# Threshold and word-line window of the DRAM access transistor

A one-transistor, one-capacitor cell asks two opposite things of its access transistor. The off transistor must hold the charge between refreshes, which sets a lower limit on the threshold voltage $V_T$. The on transistor must pass the full bit-line voltage to the capacitor, which sets an upper limit. This page derives both limits, first for a transistor with a body terminal and then for a vertical gate-all-around pillar, where the body effect vanishes. For the pillar it then derives a word-line swing that is sufficient and a floor that any working swing must exceed.

## 1. Conventions and premises

- The transistor is n-channel. Voltages are measured from ground, and the bit line is at $0$ or $V_{DD}$.
- The word line is at $V_\mathrm{off}$ when the cell is held and at $V_{PP}$ when it is written. The swing is $W=V_{PP}-V_\mathrm{off}$.
- The source is the terminal at the lower potential. $V_T$ is a gate-to-source voltage.
- The storage capacitance $C_s$ is constant. A written 1 must reach at least $V_{DD}-\delta$ within the write time $t_W$, starting from $0$.
- During the refresh interval $t_\mathrm{REF}$ a stored 1 may drop by $v_d$. The allowed charge loss is $Q_\mathrm{allowed}=C_s v_d$.
- The channel is the one leakage path of the model. Capacitive coupling from the word line to the storage node is left out.
- $V_T$ does not depend on the drain voltage.

The thermal voltage is $\phi_t=k_BT/e$, with $e$ the elementary charge.

## 2. Retention: the lower limit

Take as a premise that the off current is bounded by an exponential with swing $S$ per decade:

$$I\le I_T\,10^{(V_{GS}-V_T)/S}.$$

Here $I_T$ is the current that the exponential reaches when extrapolated to $V_{GS}=V_T$. Section 4 derives this bound for the pillar.

Let the cell hold a 1 while its bit line stays at $0$ for the whole interval. The bit line is then the source, and $V_{GS}=V_\mathrm{off}$. The charge lost is at most $I_T t_\mathrm{REF}10^{-(V_T-V_\mathrm{off})/S}$. Requiring this to be no more than $Q_\mathrm{allowed}$ and taking the logarithm gives

$$\boxed{V_T-V_\mathrm{off}\ \ge\ S\log_{10}\frac{I_T\,t_\mathrm{REF}}{Q_\mathrm{allowed}}}$$

This $V_T$ belongs to a source at $0$. If the transistor has a body terminal at $-|V_{BB}|$, it is the threshold at a source-to-body voltage $V_{SB}=|V_{BB}|$.

## 3. Writing a 1: the upper limit

While a 1 is written, the bit line is at $V_{DD}$ and the storage node rises towards it. The storage node is the source. At the end of the write the source is close to $V_{DD}$, so the gate must exceed $V_{DD}$ by the threshold at that source potential, plus an overdrive $V_\mathrm{ov}$ that makes the write fast enough:

$$V_{PP}\ge V_{DD}+V_T(\text{source at }V_{DD})+V_\mathrm{ov}.$$

**With a body terminal.** Consider a planar transistor on a uniformly doped p-type body with acceptor density $N_A$ and permittivity $\varepsilon_s$, in the depletion approximation. A surface potential $\psi_s$ relative to the body needs a depletion width $w$ with $\psi_s=eN_Aw^2/(2\varepsilon_s)$. The depletion charge per area is then

$$eN_Aw=\sqrt{2\varepsilon_s eN_A\psi_s}.$$

Divide this by the oxide capacitance per area $C'_\mathrm{ox}$ to get the oxide voltage $\gamma\sqrt{\psi_s}$, with $\gamma=\sqrt{2\varepsilon_s eN_A}/C'_\mathrm{ox}$. Threshold is defined by $\psi_s=2\phi_F+V_{SB}$, where $\phi_F$ is the Fermi potential of the body. With the flat-band voltage $V_{FB}$, the gate-to-body voltage at threshold is $V_{FB}+\psi_s+\gamma\sqrt{\psi_s}$. Subtracting $V_{SB}$ gives the gate-to-source value

$$V_T(V_{SB})=V_{T0}+\gamma\left[\sqrt{2\phi_F+V_{SB}}-\sqrt{2\phi_F}\right],$$

where $V_{T0}=V_T(0)$. At the end of the write $V_{SB}=V_{DD}+|V_{BB}|$, so

$$\boxed{V_{PP}\ge V_{DD}+V_{T0}+\gamma\left[\sqrt{2\phi_F+V_{DD}+|V_{BB}|}-\sqrt{2\phi_F}\right]+V_\mathrm{ov}}$$

The retention limit uses the same function at $V_{SB}=|V_{BB}|$. Subtracting the least allowed threshold from the write condition eliminates $V_{T0}$:

$$W\ge V_{DD}+S\log_{10}\frac{I_Tt_\mathrm{REF}}{Q_\mathrm{allowed}}+V_\mathrm{ov}+\gamma\left[\sqrt{2\phi_F+V_{DD}+|V_{BB}|}-\sqrt{2\phi_F+|V_{BB}|}\right].$$

The last term is the price of the body effect. It is zero when $\gamma=0$.

## 4. The gate-all-around pillar

In a $4F^2$ cell, word lines and bit lines both have pitch $2F$, and one vertical pillar stands at each crossing. The model of the pillar is as follows.

- It is an undoped cylinder of radius $R$ and channel length $L$, surrounded by a gate oxide of thickness $t_\mathrm{ox}$ and permittivity $\varepsilon_\mathrm{ox}$.
- It touches source and drain but has no body terminal, and it stores no holes.
- The potential $\psi$ is uniform across each cross-section, and the field in the oxide is radial.
- Electrons obey Boltzmann statistics and have a constant mobility $\mu$.

**Charge.** Let $Q$ be the magnitude of the electron charge per length and $V$ the electron quasi-Fermi potential, which equals the terminal voltage at source and drain. With $\psi$ counted so that $\psi=V$ means the intrinsic density $n_i$,

$$Q=e\pi R^2n_i\,e^{(\psi-V)/\phi_t}.$$

Gauss's law in the oxide gives

$$Q=C\,(V_G-V_{FB}-\psi),\qquad C=\frac{2\pi\varepsilon_\mathrm{ox}}{\ln(1+t_\mathrm{ox}/R)},$$

where $V_{FB}$ is now the gate-to-pillar voltage at which the oxide field is zero. Eliminate $\psi$ and write $x=Q/(C\phi_t)$:

$$V_G-V-V_T=\phi_t\,(x+\ln x),\qquad V_T=V_{FB}+\phi_t\ln\frac{C\phi_t}{e\pi R^2n_i}.$$

This equation defines $V_T$ for the pillar. The voltages enter as the difference $V_G-V$, so the threshold relative to the source is the same for a source at $0$ and at $V_{DD}$. There is no body effect, and the formulas of Section 3 apply with $\gamma=0$. The gate work function shifts $V_{FB}$, and through it $V_T$.

**Current.** Drift and diffusion together give $I=\mu Q\,dV/dz$ at every height $z$. Integrate from source to drain, using $dV=-\phi_t(1+1/x)\,dx$:

$$I=\frac{\mu}{L}\int_{V_S}^{V_D}Q\,dV=I_T\left[x_S-x_D+\frac{x_S^2-x_D^2}{2}\right],\qquad I_T=\frac{\mu C\phi_t^2}{L}.$$

The subscripts $S$ and $D$ mark the source and drain ends.

**Off state.** The charge equation at the source reads $x_Se^{x_S}=e^{(V_{GS}-V_T)/\phi_t}$. For $x>0$ we have $e^x>1+x/2$, hence $x+x^2/2<xe^x$. Dropping the negative drain terms in the current therefore leaves

$$I<I_T\,e^{(V_{GS}-V_T)/\phi_t}=I_T\,10^{(V_{GS}-V_T)/S},\qquad S=\phi_t\ln 10.$$

This is the premise of Section 2, now with known $I_T$ and $S$.

**On state.** Let $u$ be the voltage still missing on the storage node, so the node is at $V_{DD}-u$. The charge $Q$ falls as $V$ rises, so everywhere in the channel $Q\ge C\phi_tx_D$, where $x_D$ belongs to the bit-line end at $V_{DD}$. The current integral then gives $I\ge I_Tx_Du/\phi_t$. With $C_s\,du/dt=-I$ and $u(0)=V_{DD}$,

$$u(t)\le V_{DD}\exp\left(-\frac{I_Tx_D\,t}{C_s\phi_t}\right).$$

The write therefore succeeds, $u(t_W)\le\delta$, if

$$x_D\ge a,\qquad a=\frac{C_s\phi_t}{I_Tt_W}\ln\frac{V_{DD}}{\delta}.$$

The charge equation at the bit-line end turns this into an overdrive:

$$V_{PP}-V_{DD}-V_T\ge V_\mathrm{ov}=\phi_t\,(a+\ln a).$$

## 5. The window and its floor

For the pillar the two limits enclose the threshold:

$$\boxed{V_\mathrm{off}+S\log_{10}\frac{I_Tt_\mathrm{REF}}{C_sv_d}\ \le\ V_T\ \le\ V_{PP}-V_{DD}-\phi_t(a+\ln a)}$$

The window is open if the swing is at least

$$W_\mathrm{suf}=V_{DD}+\phi_t\ln\frac{I_Tt_\mathrm{REF}}{C_sv_d}+\phi_t(a+\ln a).$$

Insert $a$ into $\ln a$. The factors $I_T$ and $C_s$ cancel inside the logarithms:

$$W_\mathrm{suf}=V_{DD}+\phi_t\left[\ln\left(\frac{t_\mathrm{REF}}{t_W}\,\frac{\phi_t}{v_d}\ln\frac{V_{DD}}{\delta}\right)+a\right].$$

Geometry enters through $a$ alone. Shrink $R$, $t_\mathrm{ox}$ and $L$ by a common factor $k>1$ at fixed $C_s$. Then $C$ stays the same, $I_T$ grows by $k$, and $a$ falls to $a/k$. The swing drops by $\phi_ta(1-1/k)$, which is less than $\phi_ta$ however large $k$ is.

**A limit that no pillar of the model can beat.** $W_\mathrm{suf}$ is sufficient. A necessary swing follows from how steeply the current can respond to the gate. At fixed $V$, the charge equation gives

$$\frac{\partial\ln Q}{\partial V_G}=\frac{1}{\phi_t(1+x)}<\frac1{\phi_t}.$$

Raising the gate by $\Delta>0$ thus multiplies $Q$ along the channel, and hence $I$, by less than $e^{\Delta/\phi_t}$. Write the current as $I(V_{GS},V_{DS})$ and take first $W\ge V_{DD}$. During the write $V_{GS}=V_{PP}-V_{DD}+u$ and $V_{DS}=u$, so

$$I_\mathrm{on}(u)<e^{(W-V_{DD}+u)/\phi_t}\,I(V_\mathrm{off},u).$$

Let $V_\mathrm{min}=V_{DD}-\delta-v_d$ be the lowest level to which the weakest accepted 1 may decay, and let $V_\mathrm{min}>\delta$. While that 1 is held, its node stays at or above $V_\mathrm{min}$. Since $I$ grows with $V_{DS}$, the charge lost is at least $I(V_\mathrm{off},V_\mathrm{min})\,t_\mathrm{REF}$. Retention therefore demands, for all $u\le V_\mathrm{min}$,

$$I(V_\mathrm{off},u)\le I(V_\mathrm{off},V_\mathrm{min})\le\frac{C_sv_d}{t_\mathrm{REF}}.$$

The write must carry $u$ from $V_\mathrm{min}$ down to $\delta$ within $t_W$:

$$t_W\ge\int_\delta^{V_\mathrm{min}}\frac{C_s\,du}{I_\mathrm{on}(u)}>\frac{t_\mathrm{REF}}{v_d}\,e^{-(W-V_{DD})/\phi_t}\int_\delta^{V_\mathrm{min}}e^{-u/\phi_t}du.$$

Evaluate the integral and solve for $W$:

$$\boxed{W>W_\mathrm{floor}=V_{DD}+\phi_t\ln K,\qquad K=\frac{t_\mathrm{REF}}{t_W}\,\frac{\phi_t}{v_d}\left(e^{-\delta/\phi_t}-e^{-V_\mathrm{min}/\phi_t}\right)}$$

For $K>1$ this also rules out $W<V_{DD}$. If such a swing worked, raising $V_{PP}$ until $W=V_{DD}$ would leave retention unchanged and speed up the write, so $W=V_{DD}$ would work too, which contradicts the bound.

The floor contains no $R$, $L$, $t_\mathrm{ox}$, $\mu$ or $C_s$. At fixed $V_{DD}$, temperature, times and margins, it is the same for every feature size $F$.

## 6. Numerical illustration

The cell is a model system. Values marked "assumed" are parameters of the model, and the others are conditions of the exercise.

| Quantity | Value | Status |
|---|---|---|
| $T$ | 358 K | given |
| $V_{DD}$ | 1.0 V | given |
| $V_{PP}$, $V_\mathrm{off}$ | 1.4 V, −0.3 V | given |
| $t_\mathrm{REF}$, $t_W$ | 64 ms, 5 ns | given |
| $\delta$, $v_d$ | 50 mV, 100 mV | given |
| $F$ | 20 nm | given |
| $R$, $t_\mathrm{ox}$, $L$ | 5 nm, 5 nm, 50 nm | given |
| $C_s$ | 8 fF | assumed |
| $\mu$ | 100 cm²/(V s) | assumed |
| $\varepsilon_\mathrm{ox}/\varepsilon_0$ | 3.9 | assumed |

The pillar with its oxide is 20.0 nm wide and fits within the pitch of 40.0 nm.

**Transistor.** The thermal voltage is $\phi_t=$ 30.9 mV, so $S=$ 71.0 mV per decade. The gate capacitance per length is $C=$ 0.313 fF/µm, and $I_T=$ 59.6 nA.

**Retention.** The allowed loss is $Q_\mathrm{allowed}=$ 0.800 fC. The off current must lie 6.68 decades below $I_T$, which requires $V_T-V_\mathrm{off}\ge$ 0.474 V.

**Write.** A sufficient normalised charge is $a=$ 2.48, and the corresponding overdrive is $V_\mathrm{ov}=$ 0.105 V.

**Window.** With the given word-line levels,

- lower limit: $V_T\ge$ 0.174 V;
- upper limit: $V_T\le$ 0.295 V;
- width: 0.121 V.

**Check of the write.** The full current law can be integrated in closed form. Let $x_i$ and $x_f$ be the values of $x_S$ at the start ($u=V_{DD}$) and at the end ($u=\delta$). With $du=\phi_t(1+1/x_S)\,dx_S$ and partial fractions,

$$t=\frac{C_s\phi_t}{I_T}\left[\frac1{x_D}\ln\frac{x_i-x_D}{x_f-x_D}-\frac1{x_D+2}\ln\frac{x_i+x_D+2}{x_f+x_D+2}-\frac{2}{x_D(x_D+2)}\ln\frac{x_i}{x_f}\right].$$

At $x_D=a$ this gives 2.33 ns, within the allowed 5 ns. Setting $t=t_W$ and solving for $x_D$ gives the least charge that still meets the write time, $x_D=$ 0.671.

**Swing.** The results for this cell are

| Swing | Value |
|---|---|
| floor $W_\mathrm{floor}$ | 1.419 V |
| retention limit plus least overdrive from the full current law | 1.483 V |
| sufficient swing $W_\mathrm{suf}$ | 1.579 V |
| $W_\mathrm{suf}$ with $R$, $t_\mathrm{ox}$ and $L$ halved | 1.541 V |

Halving every transistor dimension lowers the sufficient swing by 38.3 mV. The floor stays where it is, 0.419 V above $V_{DD}$.

Section 5 found that geometry changes the sufficient swing through $a$ but leaves the floor alone; the figure shows this for the channel length $L$, with $R=$ 5 nm, $t_\mathrm{ox}=$ 5 nm and all other values as in the first table of this section. A shorter channel lowers both the sufficient swing and the swing with the least overdrive from the full current law. Both stay above the floor, which is the same for every $L$.

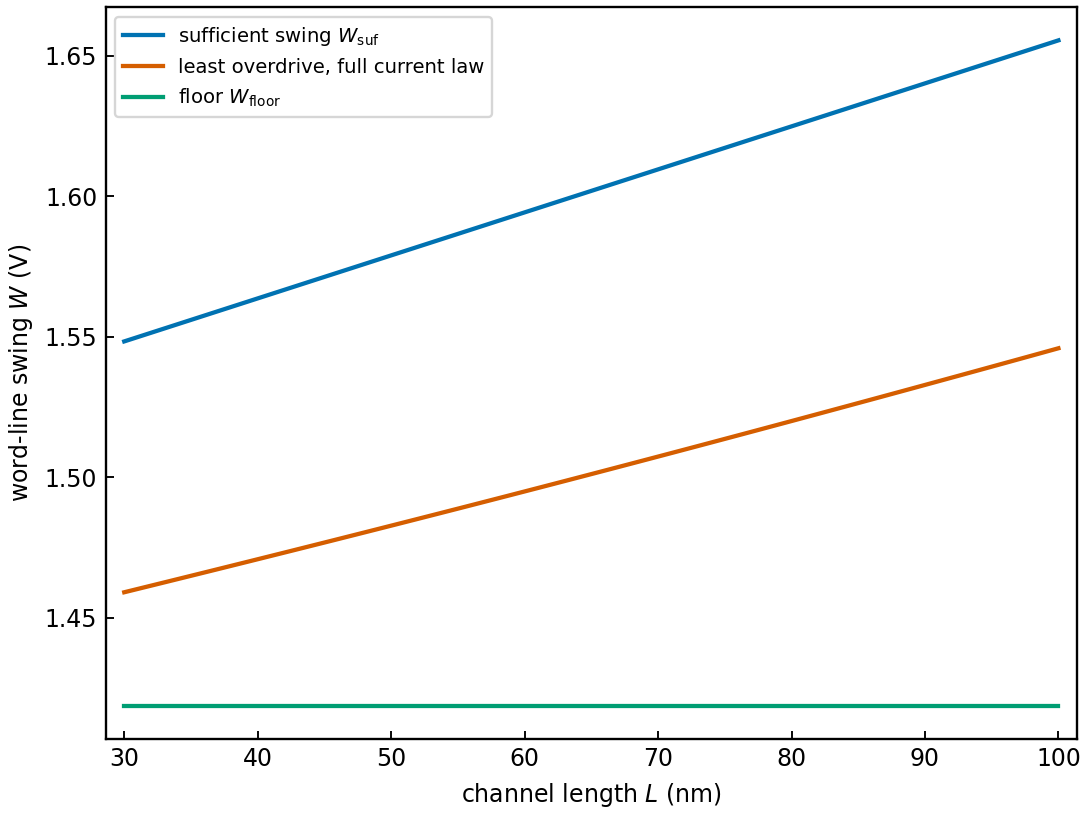

